# Why does a coherent tin twin boundary stay free of thermal mismatch when a random grain boundary does not?

**Question.** I am looking at a recrystallised Sn-Ag solder joint and treat its tin grains as tetragonal crystals, with one thermal expansion coefficient along $c$ and another perpendicular to it. Two neighbouring grains with different $c$ axes should then change shape differently when the joint cools. I have read that a reflection twin escapes this problem on its common plane. How does that follow, what replaces it at a random grain boundary, and how large is the mismatch for a definite pair of grains?

---

**Answer.** Two free grains still fit together after a temperature change exactly when their thermal strains agree *within the boundary plane*. Reflection through that plane leaves the in-plane part of any strain tensor unchanged, so a reflection twin passes the test. For a general boundary, the mismatch follows from the projections of the two $c$ axes onto the plane.

## Premises and conventions

1. Both grains are the same tetragonal crystal, with a fourfold rotation about $c$ in its point group.
2. The boundary is flat, with unit normal $\mathbf n$. At the reference temperature $T_0$ the grains fit along it and are free of stress.
3. The temperature changes uniformly from $T_0$ to $T$. "Free" means that no stress acts on either grain.
4. Strains and rotations are small, and their products are dropped.

Vectors are columns, and $\mathbf a\mathbf b^{\mathsf T}$ is the matrix with entries $a_ib_j$. Two matrices recur:

$$P=I-\mathbf n\mathbf n^{\mathsf T},\qquad R=I-2\,\mathbf n\mathbf n^{\mathsf T}.$$

$P$ projects onto the boundary plane and $R$ reflects through it. Expansion counts as positive strain, and every mismatch is grain 2 minus grain 1.

## Step 1: thermal strain of one grain

The expansion tensor $\alpha$ is symmetric. By Neumann's principle it is unchanged by the crystal's fourfold rotation, which takes $\mathbf e_1\to\mathbf e_2$, $\mathbf e_2\to-\mathbf e_1$ and $\mathbf e_3\to\mathbf e_3$, where $\mathbf e_3=\mathbf c$ is the unit vector along the $c$ axis. Comparing components gives

- $\alpha_{11}=\alpha_{22}$;
- $\alpha_{12}=-\alpha_{12}$, so $\alpha_{12}=0$;
- $\alpha_{13}=\alpha_{23}$ and $\alpha_{23}=-\alpha_{13}$, so both vanish.

Writing $\alpha_a=\alpha_{11}$ and $\alpha_c=\alpha_{33}$, we have

$$\alpha=\alpha_a I+(\alpha_c-\alpha_a)\,\mathbf c\mathbf c^{\mathsf T}.$$

Integrating over temperature gives the free thermal strain of grain $i$:

$$\varepsilon_i=\varepsilon_a I+\delta\,\mathbf c_i\mathbf c_i^{\mathsf T},\qquad
\varepsilon_a=\int_{T_0}^{T}\alpha_a\,dT',\qquad
\delta=\int_{T_0}^{T}(\alpha_c-\alpha_a)\,dT'.$$

For constant coefficients, $\delta=(\alpha_c-\alpha_a)(T-T_0)$. Replacing $\mathbf c_i$ by $-\mathbf c_i$ changes nothing, so the sense of each axis is free.

## Step 2: when do two free grains still fit?

Put the origin on the boundary. Grain 1 has the displacement $\varepsilon_1\mathbf x$. Grain 2 may also turn as a rigid body, so its displacement is $(\varepsilon_2+W)\mathbf x$ with $W^{\mathsf T}=-W$. A common translation does not matter. With $J=\varepsilon_2-\varepsilon_1$, the grains fit if

$$(J+W)\,\mathbf t=0\quad\text{for every in-plane vector }\mathbf t.$$

**Necessary condition.** Let $\mathbf s$ and $\mathbf t$ both lie in the plane. Then $\mathbf s\cdot J\mathbf t+\mathbf s\cdot W\mathbf t=0$, and the same holds with $\mathbf s$ and $\mathbf t$ exchanged. On adding the two equations, the $W$ terms cancel because $W$ is antisymmetric, while the $J$ terms are equal because $J$ is symmetric. Hence $\mathbf s\cdot J\mathbf t=0$, or

$$M\equiv P(\varepsilon_2-\varepsilon_1)P=0.$$

**Sufficient condition.** Suppose $M=0$. Then $J\mathbf t$ has no in-plane part, so $J\mathbf t=(\mathbf g\cdot\mathbf t)\,\mathbf n$ with $\mathbf g=PJ\mathbf n$. The rotation

$$W=\mathbf g\mathbf n^{\mathsf T}-\mathbf n\mathbf g^{\mathsf T}$$

gives $W\mathbf t=-(\mathbf g\cdot\mathbf t)\,\mathbf n$ and closes the boundary.

So $M$ is the in-plane mismatch, and no rigid rotation can remove it. If it vanishes, the grains fit after a relative rotation by the small angle $|\mathbf g|$.

## Step 3: the reflection twin

In a reflection twin, grain 2 is the mirror image of grain 1 through the common plane. Its strain tensor is therefore $\varepsilon_2=R\varepsilon_1R$. Since $P\mathbf n=0$, we have $PR=RP=P$, and so

$$P\varepsilon_2P=PR\,\varepsilon_1RP=P\varepsilon_1P\quad\Longrightarrow\quad M=0.$$

This step did not use the tetragonal form of $\varepsilon_1$. It rests on the mirror relation between the grains.

The tetragonal form does give the accompanying rotation. Split the axis of grain 1 as $\mathbf c_1=\mathbf p+\nu\mathbf n$, with $\mathbf p=P\mathbf c_1$ and $\nu=\mathbf n\cdot\mathbf c_1$. Its mirror image is $\mathbf c_2=\mathbf p-\nu\mathbf n$. Multiplying out,

$$J=\delta\left(\mathbf c_2\mathbf c_2^{\mathsf T}-\mathbf c_1\mathbf c_1^{\mathsf T}\right)
=-2\delta\nu\left(\mathbf p\mathbf n^{\mathsf T}+\mathbf n\mathbf p^{\mathsf T}\right).$$

Hence $\mathbf g=-2\delta\nu\,\mathbf p$. Let $\theta_1$ be the angle between $\mathbf c_1$ and $\mathbf n$, with the sense of $\mathbf c_1$ chosen so that $0\le\theta_1\le\pi/2$. Then $\nu=\cos\theta_1$ and $|\mathbf p|=\sin\theta_1$, and the relative rotation is

$$\omega=|\mathbf g|=|\delta|\sin2\theta_1 .$$

Adding $W$ to $J$ leaves

$$J+W=-4\delta\nu\,\mathbf p\mathbf n^{\mathsf T},$$

which gives zero on every in-plane vector. The free twins therefore remain joined without stress, provided they can turn relative to each other by $\omega$. If their surroundings prevent that turn, premise 3 no longer holds, even though $M$ is still zero.

## Step 4: a general boundary

Let $\mathbf p_i=P\mathbf c_i$. The isotropic term $\varepsilon_aI$ cancels in the difference, leaving

$$\boxed{M=\delta\left(\mathbf p_2\mathbf p_2^{\mathsf T}-\mathbf p_1\mathbf p_1^{\mathsf T}\right)}$$

The mismatch thus depends on $\delta$ and on both $c$-axis directions *relative to the boundary plane*. The angle between the two $c$ axes is not enough by itself: a mirror pair can have a nonzero angle between its axes and still has $M=0$.

To find the principal mismatches, let $\theta_i$ be the angle between $\mathbf c_i$ and $\mathbf n$, set $s_i=|\mathbf p_i|=\sin\theta_i$, and let $\varphi$ be the angle between $\mathbf p_1$ and $\mathbf p_2$. If one projection is zero, $\varphi$ drops out below. Within the plane, $K=M/\delta$ is a symmetric $2\times2$ matrix with trace

$$\operatorname{tr}K=s_2^2-s_1^2.$$

With in-plane components $x$ and $y$, its determinant is

$$\begin{aligned}
\det K&=(p_{2x}^2-p_{1x}^2)(p_{2y}^2-p_{1y}^2)-(p_{2x}p_{2y}-p_{1x}p_{1y})^2\\
&=-(p_{1x}p_{2y}-p_{1y}p_{2x})^2=-s_1^2s_2^2\sin^2\varphi .
\end{aligned}$$

The eigenvalues solve $\lambda^2-\lambda\operatorname{tr}K+\det K=0$. The principal mismatch strains are therefore $m_\pm=\delta\lambda_\pm$, with

$$\boxed{\lambda_\pm=\tfrac12\left[s_2^2-s_1^2\pm\sqrt{(s_2^2-s_1^2)^2+4s_1^2s_2^2\sin^2\varphi}\,\right]}$$

Because $\det K\le0$, the two values have opposite signs unless at least one is zero. When both are nonzero, grain 2 is too long along one in-plane axis and too short along the perpendicular one.

There is also a bound. For an in-plane unit vector $\mathbf t$,

$$\mathbf t\cdot K\mathbf t=(\mathbf p_2\cdot\mathbf t)^2-(\mathbf p_1\cdot\mathbf t)^2,$$

which lies between $-s_1^2$ and $s_2^2$. No in-plane mismatch strain can thus exceed $|\delta|$ in magnitude. That value is reached when one $c$ axis lies in the plane and the other is along $\mathbf n$.

## Step 5: which boundaries have no mismatch?

Take $\delta\ne0$. Both eigenvalues vanish exactly when the trace and determinant vanish, that is, when $s_1=s_2$ and $s_1s_2\sin\varphi=0$. These conditions mean $\mathbf p_2=\pm\mathbf p_1$. Since $\mathbf c_1$ and $\mathbf c_2$ are unit vectors, their normal components then have equal magnitude. Up to the free sense of each axis, two cases remain:

- $\mathbf c_2=\mathbf c_1$: the $c$ axes are parallel;
- $\mathbf c_2=R\mathbf c_1$: the $c$ axes are mirror images through the boundary.

A reflection twin belongs to the second case. The condition involves the $c$ axes alone, so turning either crystal about its own $c$ axis leaves $M$ unchanged. Being a twin is therefore sufficient for zero mismatch, but not necessary.

## Step 6: what a bonded general boundary must accommodate

If the grains stay bonded, let $e_i$ be the additional strain of grain $i$ at the boundary, elastic or plastic. Equality of the total in-plane strains requires

$$P(\varepsilon_1+e_1)P=P(\varepsilon_2+e_2)P
\quad\Longrightarrow\quad P(e_1-e_2)P=M.$$

Along a principal direction $\mathbf t$ with mismatch $m$, this reads $\mathbf t\cdot e_1\mathbf t-\mathbf t\cdot e_2\mathbf t=m$. By the triangle inequality, at least one grain has an additional strain of magnitude $|m|/2$ or more along $\mathbf t$.

## Numerical illustration: a random boundary in a recrystallised Sn-Ag joint

Consider a model joint in which two tetragonal tin grains meet at a boundary with no special orientation. I use assumed, constant expansion coefficients $\alpha_a=$ 15 ppm/K and $\alpha_c=$ 30 ppm/K, so the results belong to this model. The boundary fits without stress at 400 K, and the joint cools to 300 K.

The given orientations are $\theta_1=$ 70°, $\theta_2=$ 40° and $\varphi=$ 50°. The calculation then runs as follows:

1. The anisotropic strain is $\delta=$ −0.150%.
2. The geometric factors are $\lambda_+=$ 0.284 and $\lambda_-=$ −0.754.
3. The principal mismatches are $m_+=$ −0.0426% and $m_-=$ 0.113%.

After free cooling, grain 2 is too short along the first principal axis and too long along the second. The second mismatch is the larger in magnitude. Over a boundary length of 20 µm along that axis, the free grains would differ in length by 22.6 nm. If they remain bonded, at least one must supply an additional strain of magnitude 0.0565% or more in that direction.

Now replace grain 2 by the mirror image of grain 1 through the same plane. Both principal mismatches become zero, and the free pair fits after a relative rotation of 9.64 × 10⁻⁴ rad.

The plot below shows both principal mismatches against $\varphi$ for the same cooling and $\theta_1=$ 70°, once with $\theta_2=$ 40° and once with $\theta_2=\theta_1$. For equal tilts, both mismatches vanish at the left end, where the $c$ axes are parallel, and at the right end, where they are mirror images through the boundary. For the unequal tilts, at least one mismatch remains at every $\varphi$.

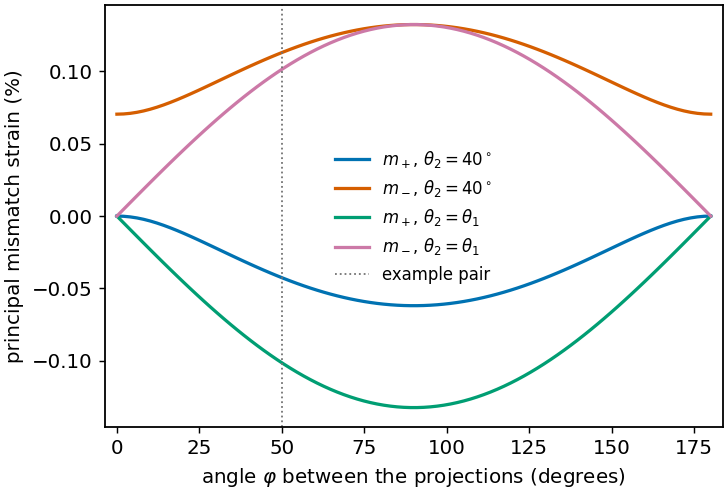

